\paragraph{The line under comment.} A round tunnel-junction pillar of diameter $D$ carries redeposited material on its sidewall, and its magnetoresistance ratio falls to
\begin{equation}
\mathrm{TMR}=\frac{\mathrm{TMR}_0}{1+4\,g\,r_{\mathrm{AP}}/D}.
\label{main}
\end{equation}
Here $r_{\mathrm{AP}}$ is the resistance--area product of the tunnel barrier in the antiparallel state, without the sidewall, and $r_{\mathrm P}$ is the same for the parallel state. The sidewall conductance per unit length of perimeter is $g$, in siemens per metre. The ratio is referred to the parallel resistance,
\begin{equation}
\mathrm{TMR}=\frac{R_{\mathrm{AP}}-R_{\mathrm P}}{R_{\mathrm P}},\qquad
\mathrm{TMR}_0=\frac{r_{\mathrm{AP}}-r_{\mathrm P}}{r_{\mathrm P}}>0 .
\label{def}
\end{equation}
Premises throughout: each electrode is an equipotential, barrier and sidewall are ohmic, the barrier is uniform over the pillar, and $g$ does not depend on the magnetic state.

\paragraph{Comment 1. Why the antiparallel state enters.}

\textbf{Problem 1.} The barrier has conductances $G_{\mathrm P}$ and $G_{\mathrm{AP}}$ in its two states, and the sidewall has conductance $G_s$ in both. Find the measured ratio. Explain why $G_s$ is compared with $G_{\mathrm{AP}}$, although the definition divides by the parallel resistance.

\textbf{Solution.} Barrier and sidewall join the same two equipotentials, so they share one voltage and their currents add. The measured resistances are
\begin{equation}
R_{\mathrm P}=\frac{1}{G_{\mathrm P}+G_s},\qquad R_{\mathrm{AP}}=\frac{1}{G_{\mathrm{AP}}+G_s}.
\end{equation}
Their difference is
\begin{equation}
R_{\mathrm{AP}}-R_{\mathrm P}=\frac{G_{\mathrm P}-G_{\mathrm{AP}}}{(G_{\mathrm P}+G_s)(G_{\mathrm{AP}}+G_s)} .
\label{dR}
\end{equation}
The sidewall has dropped out of the numerator, because it adds equally to both conductances. It remains in both factors of the denominator. Division by $R_{\mathrm P}$ multiplies by $G_{\mathrm P}+G_s$ and cancels the parallel factor:
\begin{equation}
\mathrm{TMR}=\frac{G_{\mathrm P}-G_{\mathrm{AP}}}{G_{\mathrm{AP}}+G_s}
=\frac{\mathrm{TMR}_0}{1+G_s/G_{\mathrm{AP}}} .
\label{parallel}
\end{equation}
The antiparallel factor is the one left over. The same algebra with the other common definition, in which the difference is divided by $R_{\mathrm{AP}}$, leaves the parallel factor instead:
\begin{equation}
\frac{R_{\mathrm{AP}}-R_{\mathrm P}}{R_{\mathrm{AP}}}
=\frac{1-G_{\mathrm{AP}}/G_{\mathrm P}}{1+G_s/G_{\mathrm P}} .
\label{other}
\end{equation}
A loss factor therefore has to be quoted together with the definition of the ratio. Since $G_{\mathrm P}>G_{\mathrm{AP}}$, one and the same sidewall takes a larger fraction from the ratio (\ref{def}) than from the ratio (\ref{other}).

\paragraph{Comment 2. What $g$ means.}

\textbf{Problem 2.} Let the sidewall be a film of conductivity $\sigma$ and thickness $t$ that surrounds the pillar and bridges a barrier of thickness $d$. The current in the film runs parallel to the pillar axis across the height $d$. Express $g$ through $\sigma$, $t$ and $d$.

\textbf{Solution.} The film fills the ring between the radii $D/2$ and $D/2+t$. Each thin ring of radius $r$ and width $dr$ has cross-section $2\pi r\,dr$ and length $d$ along the current, so the conductances add to
\begin{equation}
G_s=\int_{D/2}^{D/2+t}\frac{\sigma\,2\pi r}{d}\,dr
=\pi D\,\frac{\sigma t}{d}\left(1+\frac tD\right).
\label{ring}
\end{equation}
The perimeter of the junction is $\pi D$. Division by it gives
\begin{equation}
g=\frac{G_s}{\pi D}=\frac{\sigma t}{d}\left(1+\frac tD\right)\;\longrightarrow\;\frac{\sigma t}{d}\qquad (t/D\to 0).
\label{g}
\end{equation}
Two points follow. First, $g$ is not a sheet conductance: the sheet conductance $\sigma t$ is divided by the height $d$ that the current has to cross. Second, $g$ is independent of $D$ in the thin-film limit. This limit is used from here on, and it leaves out the relative correction $t/D$ to $g$.

\paragraph{Comment 3. Where the 4 comes from.}

\textbf{Problem 3.} Derive (\ref{main}) from (\ref{parallel}). Then find what replaces $4/D$ for a pillar of another cross-section, and compare a circle with a square.

\textbf{Solution.} Let the cross-section have area $A$ and perimeter $p$. Then $G_{\mathrm{AP}}=A/r_{\mathrm{AP}}$ and $G_s=g\,p$, so that
\begin{equation}
\frac{G_s}{G_{\mathrm{AP}}}=g\,r_{\mathrm{AP}}\,\frac pA .
\label{shape}
\end{equation}
For the circle $p/A=\pi D/(\pi D^2/4)=4/D$, and (\ref{parallel}) becomes (\ref{main}). All of the size dependence sits in one length,
\begin{equation}
\ell=4\,g\,r_{\mathrm{AP}},\qquad \mathrm{TMR}=\frac{\mathrm{TMR}_0}{1+\ell/D}.
\label{ell}
\end{equation}
At $D=\ell$ the ratio has fallen to half of $\mathrm{TMR}_0$, which gives $\ell$ a direct meaning.

A square of side $D$ has $p/A=4D/D^2=4/D$, the same as the circle of diameter $D$. The 4 is thus no mark of roundness. The two shapes differ when they are compared at equal area. The square then has $p/A=4/\sqrt A$ and the circle has $p/A=2\sqrt{\pi}/\sqrt A$, so $G_s/G_{\mathrm{AP}}$ is larger for the square by the factor $2/\sqrt\pi=$ 1.13. By the isoperimetric theorem the circle has the smallest perimeter at given area, so at given $A$, $g$ and $r_{\mathrm{AP}}$ no other shape loses less.

\paragraph{Comment 4. The wrong resistance--area product, twice.}

\textbf{Problem 4.} (a) A stack is specified by $r_{\mathrm P}$ and $\mathrm{TMR}_0$. Rewrite (\ref{main}) in these quantities and find the largest ratio that a better barrier could show at fixed $g$, $D$ and $r_{\mathrm P}$. (b) The product $r^{*}_{\mathrm{AP}}=A\,R_{\mathrm{AP}}$ is taken from the finished pillar, sidewall included. What form does (\ref{main}) take in terms of $r^{*}_{\mathrm{AP}}$?

\textbf{Solution.} (a) From (\ref{def}), $r_{\mathrm{AP}}=(1+\mathrm{TMR}_0)\,r_{\mathrm P}$. With $y=4\,g\,r_{\mathrm P}/D$,
\begin{equation}
\mathrm{TMR}=\frac{\mathrm{TMR}_0}{1+y\,(1+\mathrm{TMR}_0)} .
\label{spec}
\end{equation}
Putting $r_{\mathrm P}$ in the place of $r_{\mathrm{AP}}$ would understate $\ell$ by the factor $1+\mathrm{TMR}_0$. The derivative
\begin{equation}
\frac{d\,\mathrm{TMR}}{d\,\mathrm{TMR}_0}=\frac{1+y}{\left[1+y\,(1+\mathrm{TMR}_0)\right]^2}>0
\end{equation}
shows that a better barrier raises the measured ratio, with a return that shrinks as $\mathrm{TMR}_0$ grows. For $\mathrm{TMR}_0\to\infty$ the ratio tends to
\begin{equation}
\mathrm{TMR}_{\max}=\frac1y=\frac{D}{4\,g\,r_{\mathrm P}} .
\label{ceiling}
\end{equation}
At this ceiling the barrier is closed in the antiparallel state, and the sidewall alone carries the current there.

(b) The measured antiparallel conductance per area is
\begin{equation}
\frac{1}{r^{*}_{\mathrm{AP}}}=\frac{G_{\mathrm{AP}}+G_s}{A}=\frac{1}{r_{\mathrm{AP}}}+\frac{4g}{D}.
\label{app}
\end{equation}
Multiplication by $r^{*}_{\mathrm{AP}}$ gives $r^{*}_{\mathrm{AP}}/r_{\mathrm{AP}}=1-4\,g\,r^{*}_{\mathrm{AP}}/D$. By (\ref{main}) and (\ref{app}) the left side equals $\mathrm{TMR}/\mathrm{TMR}_0$, so
\begin{equation}
\mathrm{TMR}=\mathrm{TMR}_0\left(1-\frac{4\,g\,r^{*}_{\mathrm{AP}}}{D}\right).
\label{linear}
\end{equation}
This looks like the first-order expansion of (\ref{main}), yet it holds to all orders, because a different product stands in it. Using $r^{*}_{\mathrm{AP}}$ in (\ref{main}) counts the sidewall twice and understates the loss.

\paragraph{Comment 5. Getting $\mathrm{TMR}_0$ and $g$ back.}

\textbf{Problem 5.} Pillars of diameters $D_1<D_2$ on one stack share $g$, $r_{\mathrm P}$ and $r_{\mathrm{AP}}$. Their ratios are $\mathrm{TMR}_1$ and $\mathrm{TMR}_2$. Recover $\mathrm{TMR}_0$ and $\ell$, and then $g$.

\textbf{Solution.} Equation (\ref{ell}) is a straight line in the right variables:
\begin{equation}
\frac{D}{\mathrm{TMR}}=\frac{D+\ell}{\mathrm{TMR}_0}.
\label{line}
\end{equation}
The slope against $D$ is $1/\mathrm{TMR}_0$, and the line meets the axis at $D=-\ell$. Two points fix it:
\begin{equation}
\mathrm{TMR}_0=\frac{D_2-D_1}{D_2/\mathrm{TMR}_2-D_1/\mathrm{TMR}_1},\qquad
\ell=D_1\left(\frac{\mathrm{TMR}_0}{\mathrm{TMR}_1}-1\right).
\label{two}
\end{equation}
The ratios alone give the product $g\,r_{\mathrm{AP}}=\ell/4$ and not its factors. One antiparallel resistance separates them: (\ref{linear}) yields
\begin{equation}
g=\frac{D_1}{4\,r^{*}_{\mathrm{AP},1}}\left(1-\frac{\mathrm{TMR}_1}{\mathrm{TMR}_0}\right).
\end{equation}
A third diameter tests the premises, since its point has to fall on the line (\ref{line}).

\paragraph{Comment 6. The loss that a sensor feels.}

\textbf{Problem 6.} A sensor works about the state in which the two magnetisations are perpendicular. Let $m$ be the cosine of the angle between them, and let the barrier conductance be linear in $m$, running from $G_{\mathrm{AP}}$ at $m=-1$ to $G_{\mathrm P}$ at $m=1$. The sidewall leaves the response of $m$ to the field unchanged. By what factor does the sidewall reduce the signal at $m=0$, (a) at fixed voltage, (b) at fixed current?

\textbf{Solution.} Write $x=G_s/G_{\mathrm{AP}}=\ell/D$ and $b=1+\mathrm{TMR}_0/2$. With the sidewall the total conductance is
\begin{equation}
G(m)=G_{\mathrm{AP}}\left(b+x+\frac{\mathrm{TMR}_0}{2}\,m\right).
\end{equation}

(a) At fixed voltage $V$ the current is $I=VG(m)$, and its slope $dI/dm=V G_{\mathrm{AP}}\mathrm{TMR}_0/2$ does not contain $x$. The absolute current signal is untouched. The signal relative to the standing current is
\begin{equation}
\frac1I\frac{dI}{dm}\bigg|_{m=0}=\frac{\mathrm{TMR}_0}{2\,(b+x)},
\end{equation}
which the sidewall reduces by the factor $f_V=1/(1+x/b)$.

(b) At fixed current $I$ the voltage is $V=I/G(m)$, and
\begin{equation}
\left|\frac{dV}{dm}\right|_{m=0}=\frac{I\,\mathrm{TMR}_0}{2\,G_{\mathrm{AP}}\,(b+x)^2},
\label{fixedI}
\end{equation}
which is reduced by $f_I=1/(1+x/b)^2$.

Compare both with $f=1/(1+x)$, the factor of the ratio itself. Since $b>1$, $f_V>f$ for every $x>0$. For the fixed current,
\begin{equation}
\left(1+\frac xb\right)^2-(1+x)=\frac{x}{b^2}\left[x+1-\frac{\mathrm{TMR}_0^2}{4}\right].
\label{compare}
\end{equation}
For $\mathrm{TMR}_0\le 2$ the bracket is positive, so the voltage signal loses a larger fraction than the ratio does.

\paragraph{Comment 7. A high-resistance sensor junction.}

\textbf{Problem 7.} A model sensor pillar has $D=$ 2 $\mu$m. Its stack has the assumed values $r_{\mathrm P}=$ 10000 $\Omega\,\mu$m$^2$ and $\mathrm{TMR}_0=$ 150\,\%. The barrier has an assumed thickness of 2 nm, and a film with an assumed thickness of 1 nm and an assumed conductivity of 10 S/m bridges it. Find the measured ratio, its dependence on diameter, the sensor signals, and the film conductivity at which the ratio loses 5\,\% of its value.

\textbf{Solution.} Equation (\ref{g}) gives $g=$ 5 S/m; the relative correction left out is $t/D=$ 5.00 × 10⁻⁴. The antiparallel product is $r_{\mathrm{AP}}=(1+\mathrm{TMR}_0)\,r_{\mathrm P}=$ 25000 $\Omega\,\mu$m$^2$. The barrier then has an antiparallel resistance of 7960 $\Omega$ and the sidewall one of 3.18 × 10⁴ $\Omega$. The sidewall is weakly conducting in the sense that $G_s<G_{\mathrm{AP}}$. Their quotient is $x=$ 0.250, and
\begin{equation}
\mathrm{TMR}=\frac{\mathrm{TMR}_0}{1+x}
\end{equation}
comes to 120\,\%. The length (\ref{ell}) is $\ell=$ 0.500 $\mu$m, and other diameters on the same stack follow from it:

\begin{center}
\begin{tabular}{cc}
$D$ ($\mu$m) & TMR (\%)\\ \hline
1 & 100\\
2 & 120\\
4 & 133\\
8 & 141
\end{tabular}
\end{center}

The first and last rows, put into (\ref{two}), return $\mathrm{TMR}_0=$ 150\,\%.

The high product $r_{\mathrm P}$ is what makes the weak film matter. A second model junction with the same $D$, $g$ and $\mathrm{TMR}_0$, but an assumed $r_{\mathrm P}$ of 10 $\Omega\,\mu$m$^2$, has $x=$ 2.50 × 10⁻⁴, because $x$ is proportional to $r_{\mathrm P}$.

For the sensor signals, $b=$ 1.75. The ratio keeps the fraction $f=$ 0.800. The relative current signal at fixed voltage keeps $f_V=$ 0.875, and the voltage signal at fixed current keeps $f_I=$ 0.766. The order $f_I<f<f_V$ agrees with (\ref{compare}), since $\mathrm{TMR}_0<2$ here.

The relative current signal at fixed voltage keeps a larger fraction than the ratio, and the voltage signal at fixed current a smaller one, at every diameter in the figure. It shows $f_V$, $f$ and $f_I$ against $D$, with $g=$ 5 S/m, $r_{\mathrm{AP}}=$ 25000 $\Omega\,\mu$m$^2$ and $\mathrm{TMR}_0=$ 150\,\% held fixed. At $D=\ell$, where the ratio keeps half of its value, the other two fractions are $f_V=$ 0.636 and $f_I=$ 0.405.

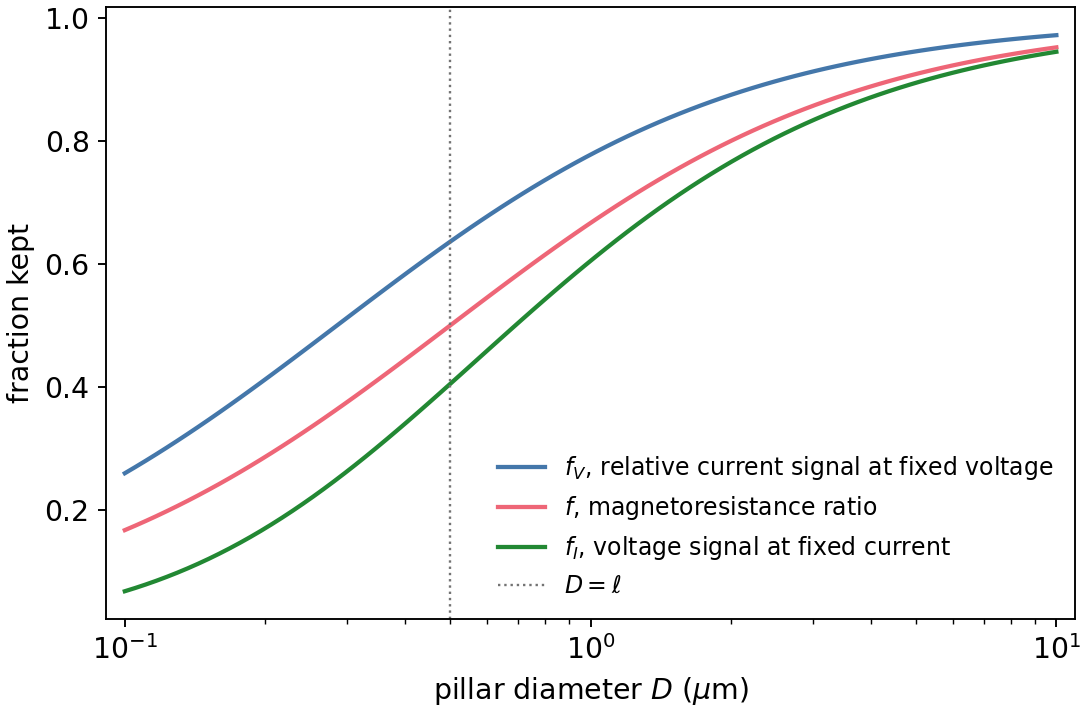

For the tolerance, let the ratio lose the fraction $q$, so that $1/(1+x)=1-q$ and $x=q/(1-q)$. With $x=4\,g\,r_{\mathrm{AP}}/D$ and $g=\sigma t/d$,
\begin{equation}
\sigma_q=\frac{d}{t}\,\frac{D}{4\,r_{\mathrm{AP}}}\,\frac{q}{1-q}.
\label{tol}
\end{equation}
For $q=$ 5\,\% this is 2.11 S/m. At fixed film and barrier thickness the permitted conductivity falls in proportion to $D/r_{\mathrm{AP}}$: a sensor junction with twice the resistance--area product needs a sidewall of half the conductivity, or a pillar of twice the diameter, to keep the same fraction of its ratio.